Dear colleague,

A buffer whose open-loop law has no cubic term can still produce third-harmonic distortion once its loop is closed. One square-law transistor shows this in closed form.

\textbf{General statement.} Let $x$, $y$ and $e$ be the input, output and error increments from the bias point. The amplifier is memoryless and the feedback linear:
\begin{equation}
y=a_1e+a_2e^2+a_3e^3,\qquad e=x-fy,\qquad T=a_1f>0 .
\end{equation}
Insert $y=b_1x+b_2x^2+b_3x^3+\dots$ and match powers of $x$. The first two orders give $b_1=a_1/(1+T)$ and $b_2=a_2/(1+T)^3$. The error is therefore $e=x/(1+T)-fb_2x^2-fb_3x^3-\dots$, and the third order reads
\begin{equation}
(1+T)\,b_3=\frac{a_3}{(1+T)^3}-\frac{2a_2fb_2}{1+T},
\end{equation}
so that
\begin{equation}
b_3=\frac{a_3(1+T)-2fa_2^2}{(1+T)^5}.
\end{equation}
The second term arises because $a_2$ mixes the fundamental with the second-order signal that feedback returns to the input.

\textbf{The one-transistor model.} Take a class-A source follower with source resistor $R$, no other load, and the body tied to the source. The transistor stays in saturation with drain current $k(V+e)^2/2$, where $V$ is the bias overdrive and $e$ the increment of gate-source voltage. Subtracting the bias value from the voltage across $R$ gives
\begin{equation}
y=Te+\frac{1}{2}\,\frac{T}{V}\,e^2,\qquad e=x-y,\qquad T=kRV .
\end{equation}
Thus $f=1$, $a_1=T$, $a_2=(T/V)/2$ and $a_3=0$. Eliminating $y$ leaves a quadratic equation for $e$. Its root that vanishes with $x$ gives
\begin{equation}
y=x-\frac{V}{T}\left[\sqrt{(1+T)^2+\frac{2xT}{V}}-(1+T)\right].
\end{equation}
The transistor conducts for $e>-V$, that is, for $x>-(1+T/2)V$. Expanding the root to third order yields
\begin{equation}
b_3=-\frac{1}{2}\,\frac{(T/V)^2}{(1+T)^5},
\end{equation}
which is the general statement with these coefficients.

\textbf{Numbers.} For loop gain $T=20$ and an assumed overdrive of 0.2 V, $b_3=-1.22\ \mathrm{mV/V^3}$. Drive the follower with $x=A\cos\theta$, and let $H_n$ be the coefficient of $\cos n\theta$ in $y$. Since $\cos^3\theta=(3\cos\theta+\cos3\theta)/4$, the leading order in $A$ is
\begin{equation}
\frac{H_3}{H_1}=\frac{b_3A^2}{4b_1}.
\end{equation}
Fourier integrals of the closed-form output give the middle column below; ratios are in parts per million.

\begin{center}
\begin{tabular}{ccc}
$A$ (V) & $H_3/H_1$, closed form & $H_3/H_1$, leading order\\
\hline
0.5 & $-82.70$ & $-80.34$\\
0.1 & $-3.217$ & $-3.214$
\end{tabular}
\end{center}

The relative difference is smaller at the lower amplitude.

Loop gain $T$ is varied in the plot of $-H_3/H_1$ from the closed-form output, with the overdrive held at $V=0.2$ V and the amplitude at $A=0.1$ V. As the loop gain rises from small values, the third-harmonic ratio first grows, passes through a maximum and then falls.

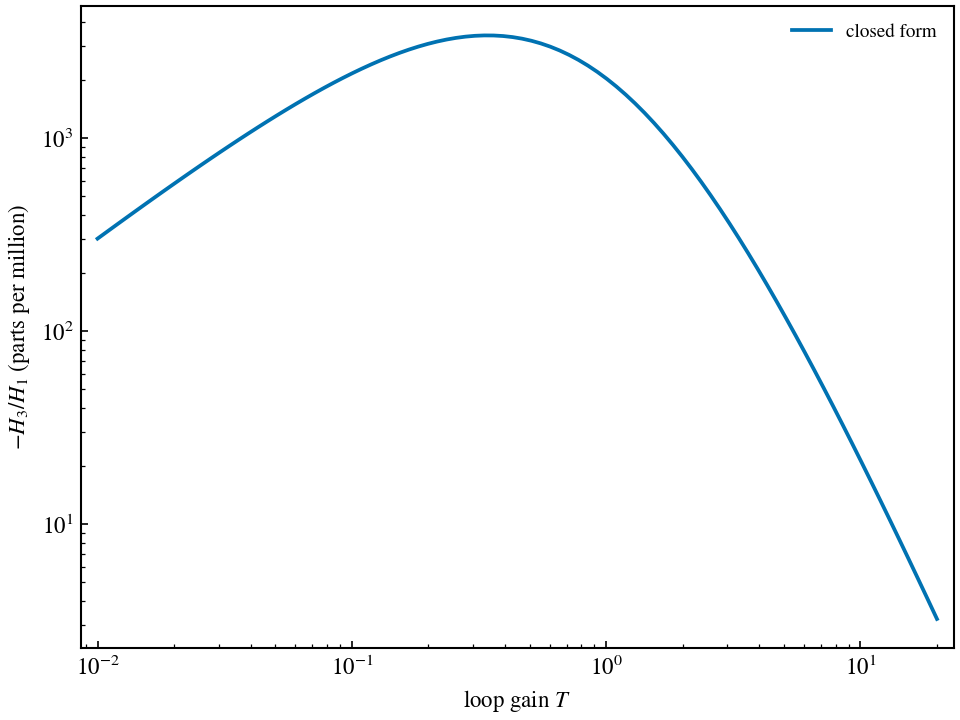

\textbf{Testing the $a_3$ term.} Keep $f=1$ and $a_1=T$, leave $a_2\neq0$ free, and add $a_3=a_2^2/[3(1+T)]$. The loop equation then completes to a cube:
\begin{equation}
e=\frac{1+T}{a_2}\left[\left(1+\frac{3a_2x}{(1+T)^2}\right)^{1/3}-1\right].
\end{equation}
Expanding $y=x-e$ gives $b_3=-5a_2^2/[3(1+T)^5]$. The general formula gives the same value. To cancel $b_3$ in your buffer, you therefore need $a_3=2fa_2^2/(1+T)$, not $a_3=0$, whenever $fa_2\neq0$.